# Optimum absorber loss in phase-matched evanescent coupling

## Statement

A lossless waveguide runs along $z$ beside an absorbing waveguide, the absorber. Each carries one mode, and the two modes have the same real propagation constant $\beta_0$ (phase matching). Fields vary as $e^{i(\beta_0z-\omega t)}$ times a slowly changing amplitude. Two constants, independent of $z$, describe the pair:

- The amplitude coupling rate $\kappa>0$ is defined so that, without loss, the normal modes of the pair have propagation constants $\beta_0\pm\kappa$.
- The modal power loss $\alpha>0$ is defined so that the power in the isolated absorber falls as $e^{-\alpha z}$.

Unit power is launched into the lossless guide at $z=0$. If $P(z)$ is the power remaining in both guides together, the asymptotic power decay rate is

$$\Gamma=-\lim_{z\to\infty}\frac{\ln P(z)}{z}.$$

**Result.** For weakly coupled guides,

$$\Gamma=\begin{cases}\dfrac{\alpha}{2}, & \alpha\le4\kappa,\\[2ex] \dfrac{8\kappa^2}{\alpha+\sqrt{\alpha^2-16\kappa^2}}, & \alpha\ge4\kappa.\end{cases}\tag{1}$$

The decay is fastest at $\alpha=4\kappa$, where $\Gamma=2\kappa$. Beyond this point additional loss slows the decay, and for $\alpha\gg4\kappa$ the rate falls as $\Gamma\simeq4\kappa^2/\alpha$.

The first derivation integrates the coupled-mode equations along $z$. The second solves the wave equation across the guides and finds the optimum from an inequality.

## Derivation I: propagation of coupled amplitudes

Let $a(z)$ and $b(z)$ be the amplitudes in the guide and the absorber, normalised so that $P=|a|^2+|b|^2$. They obey

$$a'=i\kappa b,\qquad b'=i\kappa a-\frac{\alpha}{2}b,\qquad a(0)=1,\quad b(0)=0,\tag{2}$$

where a prime denotes $d/dz$. The loss term contains $\alpha/2$ because $\alpha$ refers to power. The coupling terms cancel in the derivative of $P$, leaving

$$P'=-\alpha|b|^2.\tag{3}$$

Differentiating the first equation of (2) and eliminating $b$ gives

$$a''+\frac{\alpha}{2}a'+\kappa^2a=0,\qquad a(0)=1,\quad a'(0)=0.\tag{4}$$

A trial solution $e^{\lambda z}$ requires $\lambda^2+\alpha\lambda/2+\kappa^2=0$, so

$$\lambda_\pm=-\frac{\alpha}{4}\pm\sigma,\qquad \sigma=\sqrt{\frac{\alpha^2}{16}-\kappa^2}.$$

The initial conditions fix the combination of the two exponentials, and $b=a'/(i\kappa)$ follows:

$$a=e^{-\alpha z/4}\left(\cosh\sigma z+\frac{\alpha}{4\sigma}\sinh\sigma z\right),\qquad b=\frac{i\kappa}{\sigma}\,e^{-\alpha z/4}\sinh\sigma z.\tag{5}$$

There are three cases.

**Weak loss, $\alpha<4\kappa$.** Here $\sigma=i\Omega$ with $\Omega$ real, and

$$Pe^{\alpha z/2}=\left(\cos\Omega z+\frac{\alpha}{4\Omega}\sin\Omega z\right)^2+\frac{\kappa^2}{\Omega^2}\sin^2\Omega z.$$

The right side is continuous and periodic. It has no zero, because the first term equals 1 wherever the second vanishes. It therefore lies between two positive constants, and $\Gamma=\alpha/2$.

**Critical loss, $\alpha=4\kappa$.** The limit $\sigma\to0$ of (5) gives $a=(1+\kappa z)e^{-\kappa z}$ and $b=i\kappa z\,e^{-\kappa z}$, so

$$P=\left(1+2\kappa z+2\kappa^2z^2\right)e^{-2\kappa z}.\tag{6}$$

The logarithm of the polynomial, divided by $z$, tends to zero. Hence $\Gamma=2\kappa$.

**Strong loss, $\alpha>4\kappa$.** Now $\sigma$ is real and positive, and as $z\to\infty$

$$Pe^{(\alpha/2-2\sigma)z}\to\frac14\left[\left(1+\frac{\alpha}{4\sigma}\right)^2+\frac{\kappa^2}{\sigma^2}\right]>0.$$

Hence $\Gamma=\alpha/2-2\sigma$. Multiplying and dividing by $\alpha/2+2\sigma$ gives the second line of (1).

The first line of (1) increases with $\alpha$. The second decreases, since its denominator increases. The two meet at $\alpha=4\kappa$, which is therefore the maximum. Expanding the square root for large $\alpha$ gives

$$\Gamma=\frac{4\kappa^2}{\alpha}\left[1+\frac{4\kappa^2}{\alpha^2}+O\!\left(\frac{\kappa^4}{\alpha^4}\right)\right].$$

## Derivation II: bound modes of the wave equation

Represent the guide and the absorber by thin sheets at $x=0$ and $x=d$ in a cladding of real index $n_c$. With $k=\omega/c$, the squared index is

$$n^2(x)=n_c^2+\frac{g_1\delta(x)+g_2\delta(x-d)}{k^2}.$$

The strength $g_1$ is real, and absorption corresponds to $\operatorname{Im}g_2>0$. A transverse electric field $E_y=\psi(x)e^{i(\beta z-\omega t)}$ satisfies

$$\frac{d^2\psi}{dx^2}-q^2\psi=-\left[g_1\delta(x)+g_2\delta(x-d)\right]\psi,\qquad q^2=\beta^2-k^2n_c^2.$$

The power of such a mode decays at the rate $2\operatorname{Im}\beta$.

**Dispersion relation.** A bound mode has $\operatorname{Re}q>0$ and the form

$$\psi=C_1e^{-q|x|}+C_2e^{-q|x-d|}.$$

Integrating the wave equation across sheet $j$ shows that $d\psi/dx$ jumps there by $-g_j\psi$. The two jump conditions are

$$(2q-g_1)C_1=g_1e^{-qd}C_2,\qquad (2q-g_2)C_2=g_2e^{-qd}C_1.$$

They have a nonzero solution when

$$(2q-g_1)(2q-g_2)=g_1g_2\,e^{-2qd}.\tag{7}$$

An isolated sheet, obtained for $d\to\infty$, has $q=g_j/2$.

**Weak-coupling limit.** Write $g_1=2q_0$ with $q_0>0$, and let $\beta_0^2=k^2n_c^2+q_0^2$. The small parameter is the evanescent factor $\epsilon=e^{-q_0d}$. Introduce a scaled loss $s\ge0$ and a scaled unknown $w$ by

$$g_2=2q_0(1+i\epsilon s),\qquad q=q_0(1+\epsilon w).$$

Dividing (7) by $4q_0^2\epsilon^2$ gives

$$w(w-is)=(1+i\epsilon s)\,e^{2w\epsilon\ln\epsilon}.\tag{8}$$

Let $\epsilon\to0$ at fixed $q_0$ and $s$. The right side is analytic in $w$ and tends to 1 uniformly on bounded sets. By Hurwitz's theorem, two roots of (8) tend to the roots of

$$w(w-is)=1.\tag{9}$$

Since $\beta^2-\beta_0^2=q_0^2(2\epsilon w+\epsilon^2w^2)$, the propagation constant is, to first order in $\epsilon$,

$$\beta=\beta_0+\frac{q_0^2\epsilon}{\beta_0}\,w.$$

**Identification of $\kappa$ and $\alpha$.** For $s=0$ the roots of (9) are $w=\pm1$, so the definition of $\kappa$ gives

$$\kappa=\frac{q_0^2}{\beta_0}\,e^{-q_0d}.\tag{10}$$

The isolated absorber has $q=g_2/2$, that is $w=is$, and therefore $\beta=\beta_0+i\kappa s$. To this order it is phase matched to the guide, and its power loss is $\alpha=2\kappa s$.

**Excitation.** The first jump condition gives $C_2/C_1\to w$, and $w=0$ is not a root of (9). When the roots are distinct, a launched field with $C_2=0$ must therefore contain both modes, and the slower one sets $\Gamma$. When they coincide, there is a single rate.

**Optimum.** Put $w=iy$. A mode then has the power decay rate $2\kappa\operatorname{Re}y$, and (9) becomes

$$y^2-sy+1=0,\qquad y_1y_2=1,\qquad y_1+y_2=s.$$

Label the roots so that $|y_1|\le|y_2|$. Their product is 1, so $|y_1|\le1$ and

$$\Gamma\le2\kappa\operatorname{Re}y_1\le2\kappa|y_1|\le2\kappa.$$

Equality throughout requires $y_1=1$. Then $y_2=1$ and $s=2$, and the bound is attained. Thus the largest rate is $2\kappa$, reached at $\alpha=4\kappa$.

**Rates on either side.** For $s<2$ the roots are complex conjugates with real part $s/2$, so $\Gamma=\kappa s=\alpha/2$. For $s>2$ they are real and positive, and the smaller is

$$y_1=\frac{2}{s+\sqrt{s^2-4}}.$$

With $s=\alpha/2\kappa$, the rate $\Gamma=2\kappa y_1$ is the second line of (1). As $s\to\infty$, $sy_1\to1$ and $\Gamma\simeq2\kappa/s=4\kappa^2/\alpha$.

## What each route assumes

**Both routes** assume monochromatic light, linear absorption, a structure uniform along $z$, one mode in each guide and phase matching. Both count the power in the two guided modes and leave out radiation and reflection at the input.

**Route I** takes equations (2) as its premise. The two modes travel forward and are orthogonal in power, and $\kappa$ is real and unaffected by the loss. No cross-section or polarisation is specified, so $\kappa$ and $\alpha$ are inputs. Under these premises the route gives the whole profile $P(z)$ for every ratio $\alpha/\kappa$.

**Route II** assumes neither amplitude equations nor power orthogonality. Its premises are transverse electric polarisation, thin sheets of equal real strength in a uniform cladding, and the limit $\epsilon\to0$ at fixed $s$. It supplies $\kappa$ through (10), and it also gives the correction for finite $\epsilon$. At $s=2$, equation (8) reads

$$(w-i)^2=(1+2i\epsilon)e^{2w\epsilon\ln\epsilon}-1.$$

Setting $w\simeq i$ on the right and using $\ln\epsilon=-q_0d$ gives $(w-i)^2\simeq-2i\epsilon(q_0d-1)$. Hence $w\simeq i\pm(1-i)\sqrt{\epsilon(q_0d-1)}$, and the slower mode has

$$\Gamma=2\kappa\left[1-\sqrt{\epsilon(q_0d-1)}+O(\epsilon q_0d)\right].\tag{11}$$

The sheets therefore approach the rate $2\kappa$ when $\sqrt{\epsilon q_0d}\ll1$.

**The criterion** in both routes is the asymptotic rate. The mean absorption depth,

$$\bar z=\int_0^\infty z\,(-P')\,dz=\int_0^\infty P\,dz,$$

has a different optimum. Equation (3) gives $\int_0^\infty|b|^2dz=1/\alpha$. Multiplying (4) by the real function $a$, integrating by parts and using $a'^2=\kappa^2|b|^2$ gives $\int_0^\infty a^2dz=1/\alpha+\alpha/4\kappa^2$. The sum is

$$\bar z=\frac{2}{\alpha}+\frac{\alpha}{4\kappa^2}.\tag{12}$$

Its minimum is $\sqrt2/\kappa$, at $\alpha=2\sqrt2\,\kappa$, compared with $3/(2\kappa)$ at $\alpha=4\kappa$.

The loss $\alpha$ is varied at fixed $\kappa$ in the figure, which compares $\Gamma$ from (1) with $1/\bar z$ from (12), in units of $\kappa$ on logarithmic axes. The asymptotic rate rises as $\alpha/2$ to a cusp of height $2\kappa$ at $\alpha=4\kappa$, whereas $1/\bar z$ has a lower, smooth maximum at $\alpha=2\sqrt2\,\kappa$. At strong loss both fall towards the same limiting form, $4\kappa^2/\alpha$.

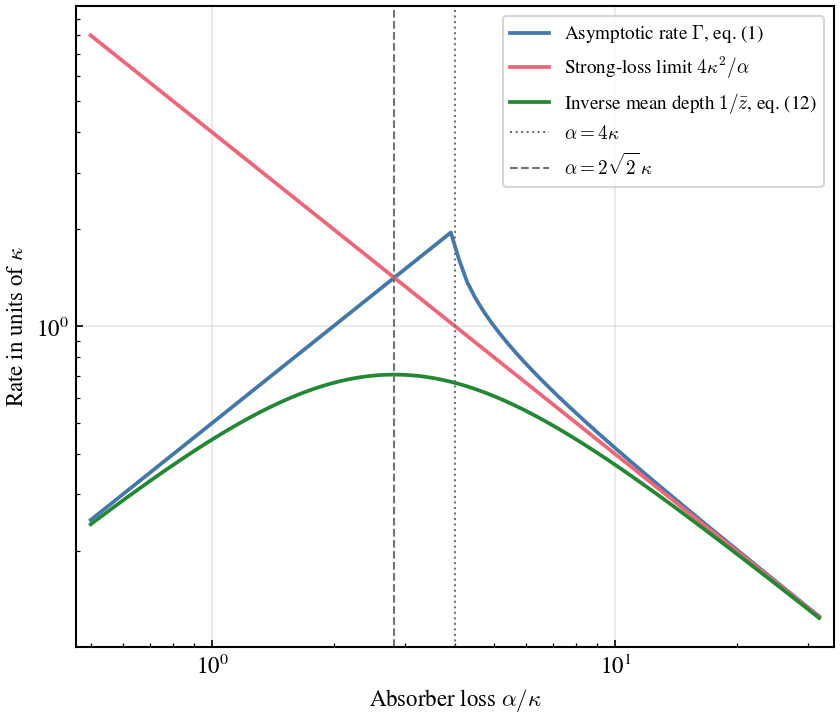

## Example: a germanium slab above a silicon guide

Take a vacuum wavelength of 1550 nm and $\kappa$ = 0.1 µm⁻¹. The photon energy, 0.800 eV, lies below the fundamental gap of Si, 1.12 eV, and above that of Ge, 0.66 eV (compiled values, Wing 2021). The model accordingly places all loss in the Ge slab, and it assumes that one slab mode is phase matched to the guide.

The optimum modal loss is 0.400 µm⁻¹. It gives $\Gamma$ = 0.200 µm⁻¹, or an asymptotic decay length of 5 µm. The table follows from (1), (5), (6) and (12), with $L$ the length in which a fraction 0.99 of the launched power is absorbed.

| $\alpha/\kappa$ | $\alpha$ (µm⁻¹) | $\Gamma$ (µm⁻¹) | $\bar z$ (µm) | $L$ (µm) |
|---|---|---|---|---|
| 1 | 0.100 | 0.0500 | 22.5 | 88.3 |
| 3 | 0.300 | 0.150 | 14.2 | 33.6 |
| 4 | 0.400 | 0.200 | 15 | 42.0 |
| 8 | 0.800 | 0.0536 | 22.5 | 90.0 |
| 20 | 2 | 0.0202 | 51 | 229 |

In the last row the limiting form $4\kappa^2/\alpha$ gives 0.0200 µm⁻¹, and $L$ is 5.5 times its value at $\alpha=4\kappa$. The length $L$ is shorter at $\alpha=3\kappa$ than at $4\kappa$, so the largest asymptotic rate does not minimise the length for this absorbed fraction.

To evaluate the finite-coupling correction, represent the pair by two sheets with an assumed cladding index of 1.5 and an assumed mode index $\beta_0/k$ of 2.5. Equation (10) then requires $\epsilon$ = 0.0154 and $d$ = 0.515 µm. At $s=2$ this sheet model has $\Gamma$ = 0.156 µm⁻¹ from (11) and 0.157 µm⁻¹ from the numerical root of (8), both below the weak-coupling limit $2\kappa$.